## Problem: electron temperature of a diffusion-controlled column

A long cylindrical plasma column burns in argon as process gas. Find the electron temperature that sustains it, and show which changes of radius, pressure and plasma density leave that temperature unchanged.

**Given**

- Column A: radius $R$ = 1 cm, pressure $p$ = 1 Torr
- Column B: radius 2 cm, pressure 0.5 Torr
- Column C: radius 1 cm, pressure 0.5 Torr
- Gas temperature in all three: $T_g$ = 300 K
- Ion mass: $M$ = 39.95 amu
- Plasma density on the axis of column A: $n_0$ = 10¹⁶ m⁻³

**Assumed model parameters**

- Ionisation threshold: $E$ = 16 eV
- Slope of the ionisation cross-section above threshold: $a$ = 2 × 10⁻²¹ m²/eV, so that $\sigma(\varepsilon)=a(\varepsilon-E)$ for $\varepsilon>E$ and zero below
- Rate coefficient for ion–neutral friction: $k_{in}$ = 6 × 10⁻¹⁶ m³/s

The numerical results belong to this model gas.

**Find**

1. The electron temperature, ionisation frequency and ambipolar diffusion coefficient in column A.
2. The ion flux to the wall of column A, and the effect of a tenfold higher $n_0$.
3. The electron temperatures in columns B and C.

**Conventions and premises**

Temperatures enter as energies, $\theta_e=k_BT_e$ and $\theta_g=k_BT_g$. The ions have the gas temperature. The plasma is steady, quasi-neutral and axisymmetric, has no axial variation, and contains singly charged ions. The electrons are Maxwellian with uniform $\theta_e$. Each ionisation is a single electron impact on a ground-state atom at rest, and charged particles are lost at the wall alone. Inertia is left out of the radial force balances, and the density is set to zero at $r=R$.

## Solution

### Ambipolar diffusion

Electrons and ions share the density $n$ and the radial flux $\Gamma$. With elementary charge $e>0$, radial field $E_r$, electron mass $m$ and friction frequencies $\nu_{en}$ and $\nu_{in}=k_{in}n_g$, the force balances are

$$0=-enE_r-\theta_e\frac{dn}{dr}-m\nu_{en}\Gamma,$$

$$0=+enE_r-\theta_g\frac{dn}{dr}-M\nu_{in}\Gamma.$$

Adding them removes the field:

$$\Gamma=-\frac{\theta_e+\theta_g}{M\nu_{in}+m\nu_{en}}\,\frac{dn}{dr}.$$

We take the limit $m\nu_{en}/(M\nu_{in})\to0$ as a further premise. Then $\Gamma=-D_a\,dn/dr$ with

$$D_a=\frac{\theta_e+\theta_g}{Mk_{in}n_g}.$$

At fixed $\theta_e$ and $\theta_g$, $D_a$ is proportional to $1/n_g$.

### Schottky condition

Let $\nu_{iz}$ be the ionisation frequency per electron. Particle conservation reads

$$\frac1r\frac{d}{dr}\left(r\frac{dn}{dr}\right)+\frac{\nu_{iz}}{D_a}\,n=0.$$

The solution that is finite on the axis is $n=n_0J_0\!\left(r\sqrt{\nu_{iz}/D_a}\right)$. The density must be positive inside the column and zero at $R$, so the argument at the wall is the first zero of $J_0$, $j_{01}$ = 2.405. Therefore

$$\nu_{iz}=D_a\left(\frac{j_{01}}{R}\right)^2.$$

The amplitude $n_0$ has dropped out because both terms of the conservation equation are linear in $n$.

### Ionisation frequency

For single-step ionisation, $\nu_{iz}=n_gK_{iz}(\theta_e)$. The Maxwellian average of $\sigma v$, with $v=\sqrt{2\varepsilon/m}$, is

$$K_{iz}=\frac{2}{\sqrt\pi\,\theta_e^{3/2}}\int_E^\infty a(\varepsilon-E)\sqrt{\frac{2\varepsilon}{m}}\,\sqrt{\varepsilon}\,e^{-\varepsilon/\theta_e}\,d\varepsilon.$$

The remaining integral is

$$\int_E^\infty(\varepsilon-E)\,\varepsilon\,e^{-\varepsilon/\theta_e}d\varepsilon=\theta_e^2(E+2\theta_e)e^{-E/\theta_e},$$

which gives

$$K_{iz}=a\sqrt{\frac{8\theta_e}{\pi m}}\,(E+2\theta_e)\,e^{-E/\theta_e}.$$

Its unit is (m²/eV)(m/s)(eV) = m³/s.

### Similarity law

Inserting $D_a$ and $\nu_{iz}$ into the Schottky condition and collecting the factors of $n_g$ and $R$ gives

$$\boxed{(n_gR)^2=\frac{j_{01}^2\,(\theta_e+\theta_g)}{Mk_{in}K_{iz}(\theta_e)}}$$

For a given gas and gas temperature, the right side depends on $\theta_e$ alone. To see that it fixes one temperature, take the logarithmic derivative of $K_{iz}/(\theta_e+\theta_g)$ with respect to $\theta_e$:

$$\frac{1}{2\theta_e}+\frac{2}{E+2\theta_e}+\frac{E}{\theta_e^2}-\frac{1}{\theta_e+\theta_g}
>\frac{E}{\theta_e^2}+\frac{2}{E+2\theta_e}-\frac{1}{2\theta_e}.$$

For $\theta_e<2E$ the first term on the right exceeds $1/(2\theta_e)$. For $\theta_e\ge2E$ the second term does. The derivative is thus positive, and $K_{iz}/(\theta_e+\theta_g)$ rises from zero to infinity. Each value of $n_gR$ has one electron temperature, and a larger $n_gR$ gives a lower one.

### 1. Column A

The ideal-gas law gives

$$n_g=\frac{p}{k_BT_g},$$

which is 3.22 × 10²² m⁻³. Hence $n_gR$ = 3.22 × 10²⁰ m⁻², and $\theta_g$ = 0.0259 eV.

Solving the boxed equation numerically for $\theta_e$ gives

**$\theta_e$ = 1.40 eV**, or $T_e$ = 1.62 × 10⁴ K.

At this temperature:

- $K_{iz}$ = 3.20 × 10⁻¹⁹ m³/s
- $\nu_{iz}=n_gK_{iz}$ = 1.03 × 10⁴ s⁻¹
- $D_a$ = 0.178 m²/s

As a check, $D_a(j_{01}/R)^2$ = 1.03 × 10⁴ s⁻¹, which equals the ionisation frequency.

### 2. Wall flux and plasma density

Since $J_0'=-J_1$, the flux at the wall is

$$\Gamma(R)=D_an_0\frac{j_{01}}{R}J_1(j_{01}).$$

With $J_1(j_{01})$ = 0.519, this is 2.22 × 10¹⁷ m⁻² s⁻¹.

A tenfold higher $n_0$ raises the flux to 2.22 × 10¹⁸ m⁻² s⁻¹. The ionisation rate per unit column length,

$$2\pi\nu_{iz}\int_0^Rn\,r\,dr,$$

rises by the same factor. Production and loss stay equal at the same $\theta_e$.

### 3. Columns B and C

Solving the balance for each column gives:

| Column | $R$ (cm) | $p$ (Torr) | $n_gR$ (m⁻²) | $\theta_e$ (eV) | $\nu_{iz}$ (s⁻¹) | $D_a$ (m²/s) |
|---|---|---|---|---|---|---|
| A | 1 | 1 | 3.22 × 10²⁰ | 1.40 | 1.03 × 10⁴ | 0.178 |
| B | 2 | 0.5 | 3.22 × 10²⁰ | 1.40 | 5150 | 0.356 |
| C | 1 | 0.5 | 1.61 × 10²⁰ | 1.60 | 2.35 × 10⁴ | 0.406 |

Column B has the same $n_gR$ as column A and therefore the same electron temperature. Its ionisation frequency is half as large, because $\nu_{iz}=n_gK_{iz}$, and its diffusion coefficient is twice as large, because $D_a\propto1/n_g$ at fixed temperatures.

Column C has half the $n_gR$ of column A. Its electrons must be hotter to balance the wall loss.

The product $n_gR$ is varied here for the model gas at fixed $T_g$ = 300 K, and the curve gives the electron temperature that solves the boxed equation. The temperature falls as $n_gR$ grows. Columns A and B share one point, while column C lies higher on the same curve.

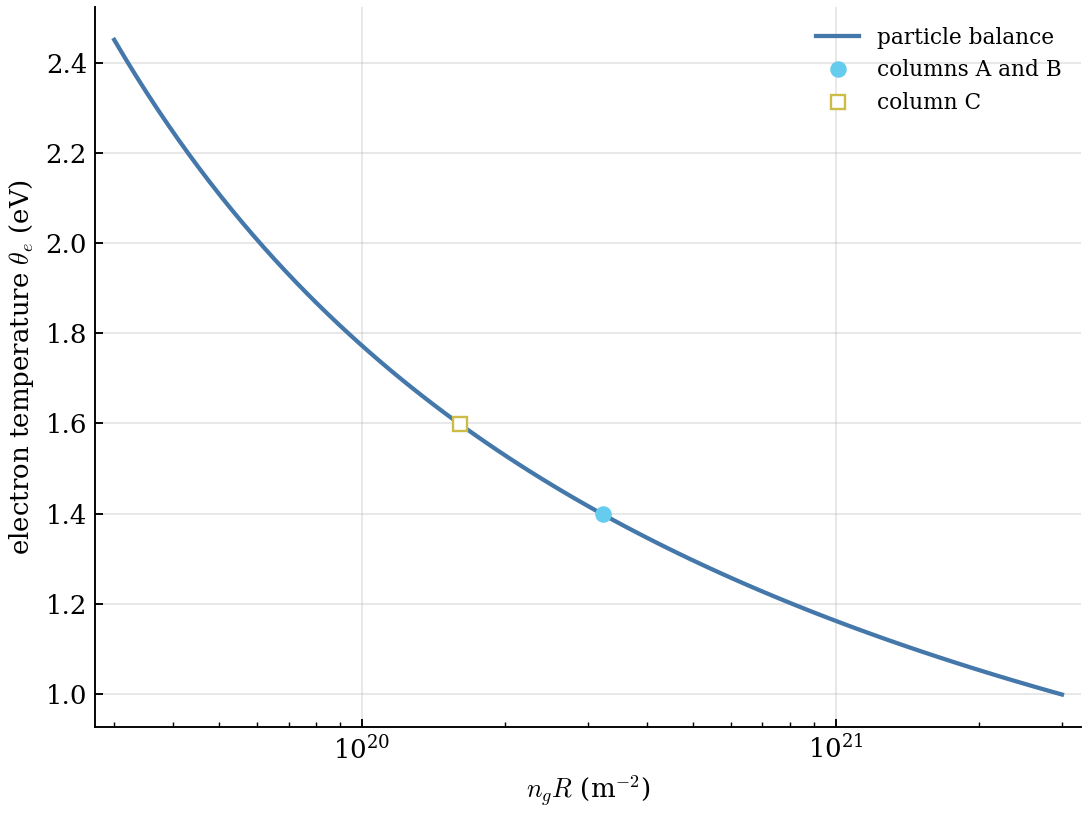

At equal $T_g$, equal $n_gR$ means equal $pR$. If $T_g$ differs between two columns, equal $pR$ no longer gives equal $n_gR$, and $\theta_g$ also changes the right side of the boxed equation.